# Inferring the extractable amount and transfer velocity of a resist quencher

Water covers a resist film from time $t=0$ and takes up an amine quencher from a thin surface layer of the film. The amount released per area is read at three contact times. The task is to find the extractable concentration $C_0$ in the layer, the transfer velocity $k$ and the initial leaching rate, each with its standard error. The film is a model system.

## The release law

The layer has constant thickness $b$ and is well mixed, so one concentration $C(t)$ describes it. It holds a finite stock: no quencher enters from the resist below. The water stays clean, so there is no return flux. The outward flux is $kC$, where $k$ is constant and multiplies the concentration on the resist side of the interface. $C_0=C(0)$ counts extractable molecules.

The balance per area is

$$
b\,\frac{dC}{dt}=-kC,\qquad C(t)=C_0e^{-kt/b}.
$$

The released amount is the time integral of the flux:

$$
M(t)=\int_0^t kC(s)\,ds=C_0b\left(1-e^{-kt/b}\right).
$$

Its initial slope is $kC_0$, and its limit at long times is $C_0b$. With

$$
M_\infty=C_0b,\qquad \lambda=\frac{k}{b},
$$

the law becomes $M(t)=M_\infty(1-e^{-\lambda t})$. Replacing $b$, $C_0$ and $k$ by $sb$, $C_0/s$ and $sk$, with any $s>0$, leaves $M(t)$ unchanged. Release readings therefore determine $M_\infty$ and $\lambda$, while $C_0$ and $k$ also require a value of $b$. The initial rate $kC_0=M_\infty\lambda$ does not.

## The readings

The following values are made for this exercise and rounded as data are. Each reading comes from a fresh, identical film with its own clean water.

| Reading | Contact time (s) | Released amount ($\mathrm{cm^{-2}}$) |
|---|---:|---:|
| $y_1$ | 2 | 1.93 × 10¹² |
| $y_2$ | 4 | 2.96 × 10¹² |
| $y_3$ | 8 | 3.70 × 10¹² |

The reading errors $\varepsilon_i$ are independent, with zero mean and the same standard deviation $\sigma=$ 3 × 10¹⁰ $\mathrm{cm^{-2}}$, which includes rounding. A separate measurement, also made for the exercise, gives $b=$ 2 nm with standard error $\sigma_b=$ 0.1 nm. Its error is independent of the $\varepsilon_i$.

## A first inversion from two readings

Let $T$ be the first contact time and $q=e^{-\lambda T}$. Without reading errors,

$$
y_1=M_\infty(1-q),\qquad y_2=M_\infty(1-q^2).
$$

Division removes $M_\infty$, and the two unknowns follow:

$$
q=\frac{y_2}{y_1}-1,\qquad
\lambda=-\frac{\ln q}{T},\qquad
M_\infty=\frac{y_1^2}{2y_1-y_2}.
$$

A positive, finite $\lambda$ requires $0<q<1$, or $y_1<y_2<2y_1$. The readings satisfy this condition. They give $1/\lambda=$ 3.18 s and $M_\infty=$ 4.14 × 10¹² $\mathrm{cm^{-2}}$.

Differentiating these formulas gives the first-order relative errors

$$
\frac{\delta M_\infty}{M_\infty}=
\frac{\varepsilon_2-2q\varepsilon_1}{M_\infty(1-q)^2},
\qquad
\frac{\delta\lambda}{\lambda}=
\frac{(1+q)\varepsilon_1-\varepsilon_2}{M_\infty\,q(1-q)\,\lambda T}.
$$

Since $\varepsilon_1$ and $\varepsilon_2$ are independent, their contributions add in squares. The relative standard errors are 4.9 % for $M_\infty$ and 8.5 % for $\lambda$. The factor $(1-q)^2$ in the first denominator shows how the extrapolation to the final amount magnifies reading errors when $\lambda T$ is small. The third reading, taken later, constrains that extrapolation.

## The fit to all three readings

The estimates are chosen to minimise

$$
S(M_\infty,\lambda)=\sum_{i=1}^{3}\left[y_i-M_\infty u_i\right]^2,
\qquad u_i=1-e^{-\lambda t_i}.
$$

Define also $v_i=\lambda t_ie^{-\lambda t_i}$. Because $\lambda\,\partial u_i/\partial\lambda=v_i$, the two conditions for a stationary point are

$$
\sum_i(y_i-M_\infty u_i)u_i=0,\qquad
\sum_i(y_i-M_\infty u_i)v_i=0.
$$

With the sums

$$
S_{uu}=\sum_i u_i^2,\qquad S_{uv}=\sum_i u_iv_i,\qquad S_{vv}=\sum_i v_i^2,
$$

the first condition gives

$$
M_\infty=\frac{\sum_i y_iu_i}{S_{uu}}.
$$

Insertion into the second leaves one equation for $\lambda$:

$$
S_{uu}\sum_i y_iv_i-S_{uv}\sum_i y_iu_i=0.
$$

Its numerical root, a minimum of $S$, is $\lambda T=$ 0.672. Hence

- $\lambda=$ 0.336 $\mathrm{s^{-1}}$, so the time constant is $b/k=1/\lambda=$ 2.98 s;
- $M_\infty=$ 3.98 × 10¹² $\mathrm{cm^{-2}}$.

## How reading errors enter the fit

Let $M_\infty$ and $\lambda$ now denote the true values, and write the estimates as $M_\infty(1+a)$ and $\lambda(1+\ell)$. To first order, the residual of reading $i$ is

$$
r_i=\varepsilon_i-M_\infty(u_ia+v_i\ell).
$$

The stationarity conditions set the sums of $r_iu_i$ and $r_iv_i$ to zero. Each $r_i$ is already of first order, so changes in the multiplying $u_i$ and $v_i$ enter at second order. The first-order conditions are

$$
\begin{aligned}
S_{uu}a+S_{uv}\ell&=\frac{1}{M_\infty}\sum_i u_i\varepsilon_i,\\
S_{uv}a+S_{vv}\ell&=\frac{1}{M_\infty}\sum_i v_i\varepsilon_i.
\end{aligned}
$$

With $D=S_{uu}S_{vv}-S_{uv}^2$, their solution is

$$
\begin{aligned}
a&=\frac{1}{M_\infty D}\sum_i(S_{vv}u_i-S_{uv}v_i)\varepsilon_i,\\
\ell&=\frac{1}{M_\infty D}\sum_i(S_{uu}v_i-S_{uv}u_i)\varepsilon_i.
\end{aligned}
$$

The determinant $D$ is positive. Indeed, with $z=\lambda t$, the ratio $v/u=z/(e^z-1)$ decreases with $z$, because $(e^z-1)/z=1+z/2+z^2/6+\cdots$ increases. The lists $u_i$ and $v_i$ at different times are therefore not proportional, and the Cauchy–Schwarz inequality is strict.

Independence of the errors gives

$$
\operatorname{var}(a)=\frac{\sigma^2}{M_\infty^2}\frac{S_{vv}}{D},\qquad
\operatorname{var}(\ell)=\frac{\sigma^2}{M_\infty^2}\frac{S_{uu}}{D},\qquad
\operatorname{cov}(a,\ell)=-\frac{\sigma^2}{M_\infty^2}\frac{S_{uv}}{D}.
$$

Evaluated at the fitted values, the relative standard errors are 1.3 % for $M_\infty$ and 3.1 % for $\lambda$. Both are smaller than in the two-reading inversion. The correlation coefficient of $a$ and $\ell$ is −0.89. Its negative sign means that a larger final amount can be traded against a slower approach to it.

The initial rate is a product, so its relative error is $a+\ell$ to first order:

$$
\operatorname{var}(a+\ell)=\frac{\sigma^2}{M_\infty^2}
\frac{S_{uu}+S_{vv}-2S_{uv}}{D}.
$$

This gives $kC_0=$ 1.34 × 10¹² $\mathrm{cm^{-2}\,s^{-1}}$ with a relative standard error of 2.1 %. The quotient $y_1/T$ would give 9.65 × 10¹¹ $\mathrm{cm^{-2}\,s^{-1}}$. In the model this quotient equals the initial rate times $(1-e^{-\lambda T})/(\lambda T)$, a factor below one, because the layer loses quencher during the interval.

## Concentration and transfer velocity

The measured thickness now separates the two material parameters:

$$
C_0=\frac{M_\infty}{b},\qquad k=\lambda b.
$$

Let $\beta=\sigma_b/b$. A relative error in $b$ enters $C_0$ with a minus sign and $k$ with a plus sign. To first order,

$$
\begin{aligned}
\left(\frac{\sigma_{C_0}}{C_0}\right)^2&=\operatorname{var}(a)+\beta^2,\\
\left(\frac{\sigma_k}{k}\right)^2&=\operatorname{var}(\ell)+\beta^2,\\
\frac{\operatorname{cov}(C_0,k)}{C_0k}&=\operatorname{cov}(a,\ell)-\beta^2.
\end{aligned}
$$

The inferred values are:

| Quantity | Estimate | Relative standard error |
|---|---:|---:|
| $C_0$ | 1.99 × 10¹⁹ $\mathrm{cm^{-3}}$ | 5.2 % |
| $k$ | 0.672 $\mathrm{nm\,s^{-1}}$ | 5.9 % |
| $kC_0$ | 1.34 × 10¹² $\mathrm{cm^{-2}\,s^{-1}}$ | 2.1 % |

For both $C_0$ and $k$, the thickness contributes more variance than the release readings do. The correlation coefficient of $C_0$ and $k$ is −0.94. If this correlation were ignored, adding their relative errors in squares would assign the initial rate an error of 7.8 %. The covariance removes the thickness contribution and restores the smaller value in the table.

## Testing the model against the readings

Two parameters were fitted to three readings, which leaves one degree of freedom. In the first-order theory the residual list is the part of the error list perpendicular to both $u_i$ and $v_i$. That part has one dimension, so the expected value of $S/\sigma^2$ is 1.

The fitted residuals, divided by $\sigma$, are −0.55, 0.66 and −0.23 in order of contact time. Their squares add to $S/\sigma^2=$ 0.78, which is below the expected value. The readings are thus compatible with a finite, well-mixed layer at the stated error level. With one degree of freedom, this test examines a single combination of the three readings.

The two release curves lie close together up to the second reading and separate at later times, where the curve from $y_1$ and $y_2$ alone passes above the third reading. Plotted is $M(t)$ for the fitted values, $M_\infty=$ 3.98 × 10¹² $\mathrm{cm^{-2}}$ and $1/\lambda=$ 2.98 s, and for those of the two-reading inversion, $M_\infty=$ 4.14 × 10¹² $\mathrm{cm^{-2}}$ and $1/\lambda=$ 3.18 s.

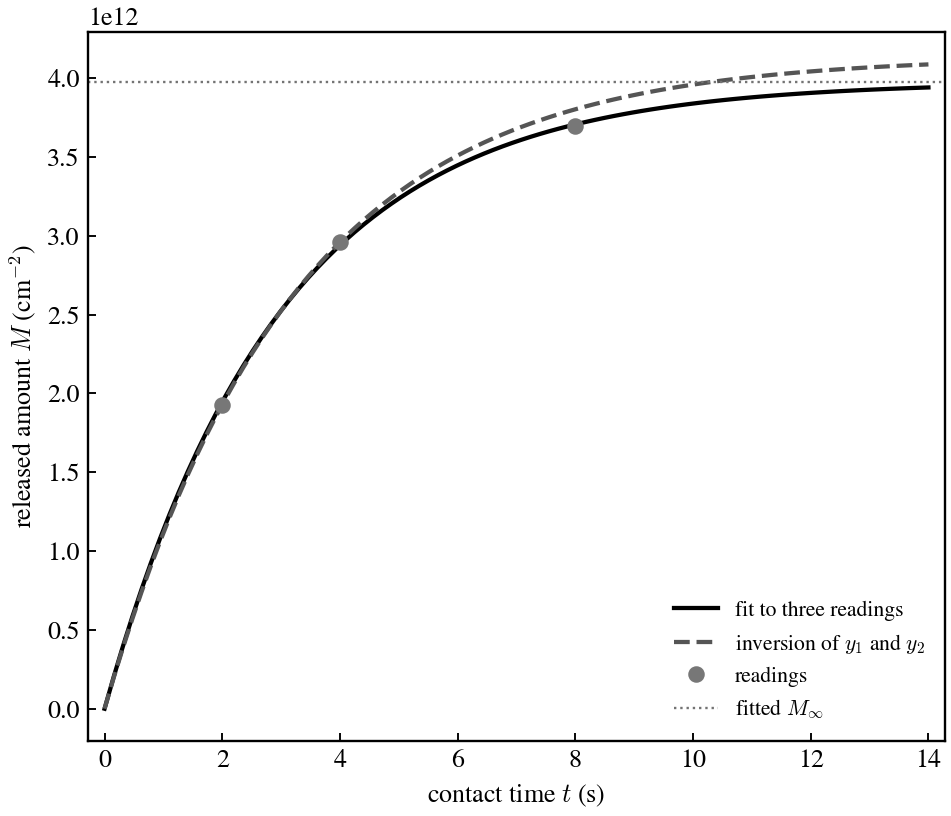

## Predicting a shorter contact

The covariance also gives the error of a predicted release. For a contact time $t$, let $u=1-e^{-\lambda t}$ and $v=\lambda te^{-\lambda t}$. The first-order error of $M(t)$ is $M_\infty(ua+v\ell)$, so

$$
\sigma_{M(t)}=\sigma\sqrt{\frac{u^2S_{vv}+v^2S_{uu}-2uvS_{uv}}{D}}.
$$

For a contact of 1 s the model predicts $M=$ 1.14 × 10¹² $\mathrm{cm^{-2}}$ with standard error 1.8 × 10¹⁰ $\mathrm{cm^{-2}}$. This error is smaller than that of a single reading. The thickness error does not enter: the prediction depends on $M_\infty$ and $\lambda$, which the release readings determine without $b$.